\section*{Tunnelling density of states and momentum distribution of a Luttinger liquid}

\paragraph{What is assumed.}
An infinite one-dimensional conductor has $N$ equivalent channels $\sigma$: $N=2$ for spin, $N=4$ for spin and two valleys. Each channel has a right-moving ($r=+$) and a left-moving ($r=-$) branch with linear dispersion and velocity $rv_F$, and the electron field is $\Psi_\sigma=\sum_r e^{irk_Fx}\psi_{r\sigma}$. Energies are counted from the chemical potential, and $\hbar=k_B=1$ until the numerical example. The interaction is $\frac{g}{2}\int dx\,(\delta n)^2$ with $g>0$, where $\delta n$ is the long-wavelength part of the total density. There is no backscattering, umklapp scattering or disorder.

The bosonisation theorem gives
\begin{equation}
\psi_{r\sigma}=\frac{\eta_{r\sigma}}{\sqrt{2\pi a}}\,e^{-i(r\phi_\sigma-\theta_\sigma)},\qquad
[\phi_\sigma(x),\partial_y\theta_{\sigma'}(y)]=i\pi\delta_{\sigma\sigma'}\delta(x-y),
\label{eq:bos}
\end{equation}
with $a\to0$. The density is $\delta n=-\sum_\sigma\partial_x\phi_\sigma/\pi$, and the kinetic energy is $(v_F/2\pi)\sum_\sigma\int dx\,[(\partial_x\phi_\sigma)^2+(\partial_x\theta_\sigma)^2]$. The unitary Klein factors $\eta$ make different species anticommute, and they cancel in the correlator of a field with its own adjoint. Each species conserves its particle number, so correlators between different species vanish. By symmetry it suffices to treat one right-moving field, called $\psi$.

\paragraph{Why there is a single interaction parameter.}
Apply the same orthogonal transformation to the $\phi_\sigma$ and the $\theta_\sigma$, with the charge mode $\phi_\rho=\sum_\sigma\phi_\sigma/\sqrt N$ as one of the new fields. Commutators and kinetic energy keep their form, and the interaction becomes $(Ng/2\pi^2)\int dx\,(\partial_x\phi_\rho)^2$. The $N-1$ neutral modes therefore stay free, with velocity $v_F$, while
\begin{equation}
H_\rho=\frac{u}{2\pi}\int dx\left[K_\rho(\partial_x\theta_\rho)^2+\frac{(\partial_x\phi_\rho)^2}{K_\rho}\right].
\end{equation}
Comparing coefficients gives $uK_\rho=v_F$ and $u/K_\rho=v_F+Ng/\pi$, that is, $K_\rho=(1+Ng/\pi v_F)^{-1/2}<1$ and $u=v_F/K_\rho$.

\paragraph{Why a right-moving electron contains a left-moving wave.}
Define $\chi_r=r\phi_\rho/\sqrt{K_\rho}-\sqrt{K_\rho}\,\theta_\rho$. Then $H_\rho=(u/4\pi)\sum_r\int dx\,(\partial_x\chi_r)^2$ and $[\chi_r(x),\partial_y\chi_{r'}(y)]=-2\pi ir\,\delta_{rr'}\delta(x-y)$. The Heisenberg equation $\partial_t\chi_r=-ru\,\partial_x\chi_r$ and this commutator are satisfied by
\begin{equation}
\chi_r(x,t)=\int_0^\infty\frac{dq}{\sqrt q}\,e^{-aq/2}\left[b_{rq}e^{iq(rx-ut)}+\mathrm{h.c.}\right],
\label{eq:modes}
\end{equation}
with $[b_{rq},b^\dagger_{r'q'}]=\delta_{rr'}\delta(q-q')$. The combination that enters $\psi$ is
\begin{equation}
\phi_\rho-\theta_\rho=c\chi_++s\chi_-,\qquad
c=\frac{K_\rho^{-1/2}+K_\rho^{1/2}}{2},\quad s=\frac{K_\rho^{-1/2}-K_\rho^{1/2}}{2},
\end{equation}
so that $c^2=1+s^2$ and $s^2=(K_\rho+1/K_\rho-2)/4$.

Call the squared coefficient of a chiral field in $\Phi=\phi_\sigma-\theta_\sigma$ its weight. The charge mode enters $\Phi$ with coefficient $1/\sqrt N$, so $\chi_+$ has weight $(1+s^2)/N$ and $\chi_-$ has weight $s^2/N$. The rows of an orthogonal matrix are unit vectors, so the neutral right-movers share the weight $1-1/N$. The weights add up to $1+\alpha$, where
\begin{equation}
\alpha=\frac{2s^2}{N}=\frac{K_\rho+1/K_\rho-2}{2N}.
\label{eq:alpha}
\end{equation}

\paragraph{What the cutoff has to preserve.}
The commutators of the bosons require $c^2-s^2=1$ for every mode. We define the model at short distances by letting $K_\rho$ depend on the mode energy $\epsilon=uq$, at fixed $u$, so that $s^2$ becomes $s^2e^{-\epsilon/\Lambda}$ and $c^2$ becomes $1+s^2e^{-\epsilon/\Lambda}$. The symbols $K_\rho$, $s$ and $\alpha$ keep denoting the values at $\epsilon\to0$. The unit weight is thus cut off by $a\to0$, and the excess weight $\alpha$ by the finite energy $\Lambda$, which corresponds to the length $\ell=u/\Lambda$.

\paragraph{How weights become exponents.}
For a field linear in boson operators and a quadratic Hamiltonian, the Baker--Campbell--Hausdorff formula and Wick's theorem give
\begin{equation}
G(x,t)\equiv\langle\psi(x,t)\psi^\dagger(0,0)\rangle
=\frac{1}{2\pi a}\exp\left\langle\Phi(x,t)\Phi(0,0)-\Phi(0,0)^2\right\rangle .
\end{equation}
The exponent is even in $\Phi$, hence $\langle\psi^\dagger(0,0)\psi(x,t)\rangle=G(-x,-t)$. By \eqref{eq:modes}, each chiral field contributes to the exponent its weight times
\begin{equation}
D(\tau)=\int_0^\infty\frac{d\epsilon}{\epsilon}\,e^{-\epsilon/\Lambda}
\left[e^{-i\epsilon\tau}-1+\frac{2(\cos\epsilon\tau-1)}{e^{\epsilon/T}-1}\right],
\end{equation}
where $\tau=t-rx/u$, with the velocity and cutoff that belong to the contribution. Frullani's integral $\int_0^\infty(e^{-p\epsilon}-e^{-p'\epsilon})\,d\epsilon/\epsilon=\ln(p'/p)$ turns the temperature-independent part into $-\ln(1+i\Lambda\tau)$. Expand the Bose factor as $\sum_{m\ge1}e^{-m\epsilon/T}$. For $T\ll\Lambda$ the $m$th term gives $-\ln(1+T^2\tau^2/m^2)$, and Euler's product for the hyperbolic sine sums the series:
\begin{equation}
F(\tau)\equiv e^{D(\tau)}=\frac{1}{1+i\Lambda\tau}\,\frac{\pi T\tau}{\sinh\pi T\tau}.
\end{equation}
For $\Lambda|\tau|\gg1$ this tends to $P(\tau)/\Lambda$, with
\begin{equation}
P(\tau)=\frac{\pi T}{i\sinh\pi T(\tau-i0)}.
\end{equation}
In the unit weight, $\Lambda$ is replaced by $u/a$ or $v_F/a$. The resulting powers of $a$ add up to one and cancel the prefactor $1/a$, leaving
\begin{equation}
G(x,t)=\rho_0\,P\Big(t-\frac xu\Big)^{1/N}P\Big(t-\frac{x}{v_F}\Big)^{1-1/N}
\Big[F\Big(t-\frac xu\Big)F\Big(t+\frac xu\Big)\Big]^{\alpha/2}.
\label{eq:G}
\end{equation}
Here $\rho_0=1/(2\pi u^{1/N}v_F^{1-1/N})$. The powers are continued from negative imaginary $\tau$ with $|\tau|<1/T$, where $P$ and $F$ are positive.

\paragraph{How to pass the singularity at $t=0$.}
The spectrum for adding an electron at a point is $\rho^>(\omega)=\int dt\,e^{i\omega t}G(0,t)/2\pi$. The spectrum for removing one is the same transform of $G(0,-t)$, so $\rho^<(\omega)=\rho^>(-\omega)$. Their sum $\rho$ is the tunnelling density of states per branch and channel.

At $x=0$ the two velocities drop out of the arguments, and $G(0,t)=\rho_0PF^\alpha$. This function is analytic in the strip $-1/T<\mathrm{Im}\,t<0$ and decays at both ends of it. By Cauchy's theorem the contour may be moved to $t=y/\pi T-i/2T$ with real $y$. On that line $\Lambda|t|\ge\Lambda/2T\gg1$, which justifies $F=P/\Lambda$ along the whole contour in the limit $T/\Lambda\to0$ at fixed $\omega/T$. There $P=\pi T/\cosh y$, and with $b=\omega/2\pi T$,
\begin{equation}
\rho^>(\omega)=\frac{\rho_0}{2\pi}\Big(\frac{\pi T}{\Lambda}\Big)^{\alpha}e^{\omega/2T}
\int_{-\infty}^{\infty}\frac{e^{2iby}\,dy}{(\cosh y)^{1+\alpha}}.
\end{equation}
Substitute $w=1/(1+e^{-2y})$, for which $e^{2y}=w/(1-w)$, $\cosh^{-2}y=4w(1-w)$ and $dy=dw/[2w(1-w)]$. The integral becomes Euler's beta integral,
\begin{equation}
2^\alpha\int_0^1dw\,w^{\frac{\alpha-1}{2}+ib}(1-w)^{\frac{\alpha-1}{2}-ib}
=\frac{2^\alpha\left|\Gamma\left(\frac{1+\alpha}{2}+ib\right)\right|^2}{\Gamma(1+\alpha)}.
\end{equation}
It is even in $\omega$, so adding $\rho^<$ replaces $e^{\omega/2T}$ by $2\cosh(\omega/2T)$:
\begin{equation}
\rho(\omega,T)=\frac{\rho_0}{\pi\Gamma(1+\alpha)}\Big(\frac{2\pi T}{\Lambda}\Big)^{\alpha}
\cosh\frac{\omega}{2T}\left|\Gamma\Big(\frac{1+\alpha}{2}+\frac{i\omega}{2\pi T}\Big)\right|^2 .
\label{eq:rho}
\end{equation}
The same expressions give $\rho^<=f\rho$, with the Fermi function $f=1/(e^{\omega/T}+1)$.

\paragraph{Where the power laws sit in this formula.}
For $\alpha=0$ the identity $|\Gamma(\frac12+ib)|^2=\pi/\cosh\pi b$ returns the constant $\rho_0=1/2\pi v_F$ of free electrons. At $\omega=0$, \eqref{eq:rho} is proportional to $T^\alpha$. By the golden rule, a weak point contact to a metal with constant density of states at the same temperature has a linear conductance proportional to $\int d\omega\,\rho\,(-\partial_\omega f)$. Scaling $\omega$ by $T$ shows that this too varies as $T^\alpha$. For $|\omega|\gg T$, Stirling's formula replaces the squared gamma function by $2\pi|b|^\alpha e^{-\pi|b|}$. The exponential cancels the growth of the hyperbolic cosine and leaves $\rho=\rho_0(|\omega|/\Lambda)^\alpha/\Gamma(1+\alpha)$.

At $T=0$ the cutoff can be kept. The factors $P=1/(it+0)$ and $F^\alpha=(1+i\Lambda t)^{-\alpha}$ are the integrals over $\epsilon>0$ of $e^{-i\epsilon t}$ times $1$ and times $\epsilon^{\alpha-1}e^{-\epsilon/\Lambda}/[\Lambda^\alpha\Gamma(\alpha)]$, respectively. The convolution theorem gives
\begin{equation}
\rho(\omega,0)=\frac{\rho_0}{\Gamma(\alpha)}\int_0^{|\omega|/\Lambda}dy\,y^{\alpha-1}e^{-y}
=\frac{\rho_0\,(|\omega|/\Lambda)^\alpha}{\Gamma(1+\alpha)}
\left[1-\frac{\alpha}{1+\alpha}\frac{|\omega|}{\Lambda}+\dots\right].
\end{equation}
This reproduces the power law with its prefactor and fixes its range as $|\omega|\ll\Lambda$.

\paragraph{Why an open end has another exponent.}
Let the conductor occupy $x>0$. By the continuity equation the current in a channel is $\partial_t\phi_\sigma/\pi$. It vanishes at the end, so $\phi_\sigma(0,t)$ is a constant, which we take as zero. Then $\chi_+(0,t)=\chi_-(0,t)$, or $b_{+q}=b_{-q}$: the two waves are one set of oscillators, and their amplitudes add before they are squared. At distance $x$ the charge mode has $N$ times its weight equal to
\begin{equation}
\left|ce^{iqx}+se^{-iqx}\right|^2=c^2+s^2+2cs\cos2qx .
\end{equation}
For $\epsilon\gg u/x$ this oscillates about the bulk value. For $\epsilon\ll u/x$ it equals $(c+s)^2=1/K_\rho$. The neutral modes have $s=0$ and keep their weight, so the total at the end is $1/(NK_\rho)+1-1/N=1+\alpha_{\rm end}$, with
\begin{equation}
\alpha_{\rm end}=\frac{1/K_\rho-1}{N}.
\label{eq:end}
\end{equation}
The excess weight now has a cutoff function of another shape. Its difference from an exponential, divided by $\epsilon$, is integrable, so by the Riemann--Lebesgue lemma it adds a constant to the exponent of $G$ at long times. That constant redefines $\Lambda$. Near the end the electron field is the standing wave $2i\sin(k_Fx)\,\psi$, whose first factor does not depend on energy. Up to a constant factor, \eqref{eq:rho} therefore holds at the end with $\alpha_{\rm end}$ in place of $\alpha$. Equations \eqref{eq:alpha} and \eqref{eq:end} give
\begin{equation}
\begin{array}{lll}
N=2:\quad & \alpha=(K_\rho+1/K_\rho-2)/4,\quad & \alpha_{\rm end}=(1/K_\rho-1)/2,\\[3pt]
N=4:\quad & \alpha=(K_\rho+1/K_\rho-2)/8,\quad & \alpha_{\rm end}=(1/K_\rho-1)/4.
\end{array}
\end{equation}
The difference $\alpha_{\rm end}-\alpha=(1/K_\rho-K_\rho)/2N$ is positive for repulsion.

\paragraph{Where the one half in the momentum distribution comes from.}
Return to the infinite conductor, set $T=0$, and now write $q=k-k_F$. The occupation of the right-moving branch is $n(k)=\int dx\,e^{-iqx}G(-x,0)$. At equal times the velocities in the factors $P$ of \eqref{eq:G} cancel against those in $\rho_0$, so
\begin{equation}
G(-x,0)=\frac{1}{2\pi}\,\frac{1}{ix+0}\Big(1+\frac{x^2}{\ell^2}\Big)^{-\alpha/2}.
\end{equation}
The factor $1/(ix+0)$ is $\pi\delta(x)$ plus the principal value of $-i/x$. The delta function supplies the one half:
\begin{equation}
n(k)=\frac12-\frac1\pi\int_0^\infty dx\,\frac{\sin qx}{x}\Big(1+\frac{x^2}{\ell^2}\Big)^{-\alpha/2}.
\end{equation}
For $\alpha=0$ the integral is $(\pi/2)\,\mathrm{sign}\,q$, which gives the Fermi step. For $\alpha>0$ it tends to zero with $q$ by dominated convergence, so $n$ is continuous at $k_F$ and has no jump.

\paragraph{When the power $\alpha$ is the leading term.}
Put $z=|q|\ell$ and $\mu=(\alpha-1)/2$. Differentiating with respect to $q\ne0$, as Dirichlet's test permits, produces Basset's integral for the modified Bessel function $\mathcal K_\mu$. Integrating back from $k_F$ gives
\begin{equation}
n(k)-\frac12=-\frac{\mathrm{sign}\,q}{\sqrt\pi\,\Gamma(\alpha/2)}\int_0^z dy\,\Big(\frac y2\Big)^{\mu}\mathcal K_\mu(y).
\label{eq:nk}
\end{equation}
For non-integer $\mu$ the integrand is $\frac12[\Gamma(-\mu)(y/2)^{\alpha-1}+\Gamma(\mu)]$, each term with relative corrections of order $y^2$. Integration, with the reflection and duplication formulas of the gamma function, yields
\begin{equation}
n(k)-\frac12\simeq-\mathrm{sign}(q)\,\left(Az^\alpha+Bz\right),
\label{eq:two}
\end{equation}
where
\begin{equation}
A=\frac{1}{2\Gamma(1+\alpha)\cos(\pi\alpha/2)},\qquad
B=\frac{\Gamma\left(\frac{\alpha-1}{2}\right)}{2\sqrt\pi\,\Gamma(\alpha/2)}.
\end{equation}
For $0<\alpha<1$ the first term leads as $q\to0$, and $n-\frac12\propto-\mathrm{sign}(k-k_F)|k-k_F|^\alpha$. For $\alpha>1$ the linear term leads, although the density of states keeps the exponent $\alpha$. At $\alpha=1$, $\mathcal K_0(y)\simeq-\ln y$ gives $n-\frac12\simeq-(q\ell/\pi)\ln(1/z)$. For $N=2$ this border lies at $K_\rho=3-2\sqrt2\approx0.172$.

\paragraph{Photoemission from a model chain.}
As a model for photoemission from an organic conductor such as (TMTSF)$_2$PF$_6$, take independent chains with $N=2$ and the assumed parameters $K_\rho=0.25$, $\hbar v_F=0.1$~eV\,nm and $\Lambda=1$~eV. The results belong to this model and are not properties of the salt. The exponents are $\alpha=0.5625$ and $\alpha_{\rm end}=1.50$, and $\ell=\hbar u/\Lambda=0.400$~nm.

Assume sudden emission, a constant matrix element and perfect energy resolution, so that the momentum-integrated intensity $I(\omega)$ is proportional to $\rho^<=f\rho$. Occupied states lie at negative energy $\omega$. With $k_B$ restored, \eqref{eq:rho} gives a line shape from which $\Lambda$ and $\rho_0$ cancel:
\begin{equation}
\frac{I(\omega)}{I(0)}=e^{-\omega/2k_BT}\,
\frac{\left|\Gamma\left(\frac{1+\alpha}{2}+\frac{i\omega}{2\pi k_BT}\right)\right|^2}{\Gamma\left(\frac{1+\alpha}{2}\right)^2}.
\end{equation}
At $T=100$~K, where $k_BT=8.62$~meV, this ratio takes the following values.
\begin{center}
\begin{tabular}{rccc}
$\omega$ (meV) & free electrons & bulk & open end\\
\hline
−50 & 1.99 & 4.18 & 7.45\\
−25 & 1.90 & 2.70 & 3.34\\
25 & 0.104 & 0.149 & 0.183
\end{tabular}
\end{center}
Below the chemical potential the free-electron ratio saturates at 2, while the interacting ratios continue into their power laws. In the bulk, the density of states at the chemical potential is $\rho(0,T)/\rho_0=0.0976$. Doubling the temperature multiplies $I(0)$ by $2^\alpha=1.48$ in the bulk and by $2^{\alpha_{\rm end}}=2.83$ at an end.

The intensity ratio $I(\omega)/I(0)$ is plotted against energy at $T=100$ K for free electrons and for the bulk and the open end of the chain with $K_\rho=0.25$, together with the power laws that Stirling's formula gives for the occupied states. Where the Fermi edge levels off, the interacting curves keep rising and approach $|\omega|^\alpha$ and $|\omega|^{\alpha_{\rm end}}$, with $\alpha=0.5625$ and $\alpha_{\rm end}=1.50$. Within a few $k_BT$ of the chemical potential the power laws fail, and temperature rounds each of them into a tail that extends to positive $\omega$.

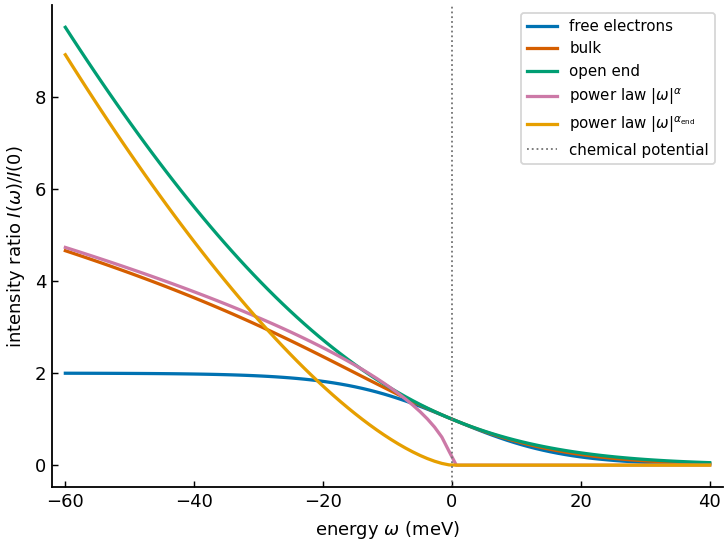

Since $\alpha<1$, the ground-state momentum distribution of this chain has an infinite slope at $k_F$. At $k-k_F=0.25$~nm$^{-1}$, where $z=0.100$, the integral \eqref{eq:nk} gives $n=0.3051$. The two terms of \eqref{eq:two} give 0.3052, and the power law without the linear term gives 0.2575.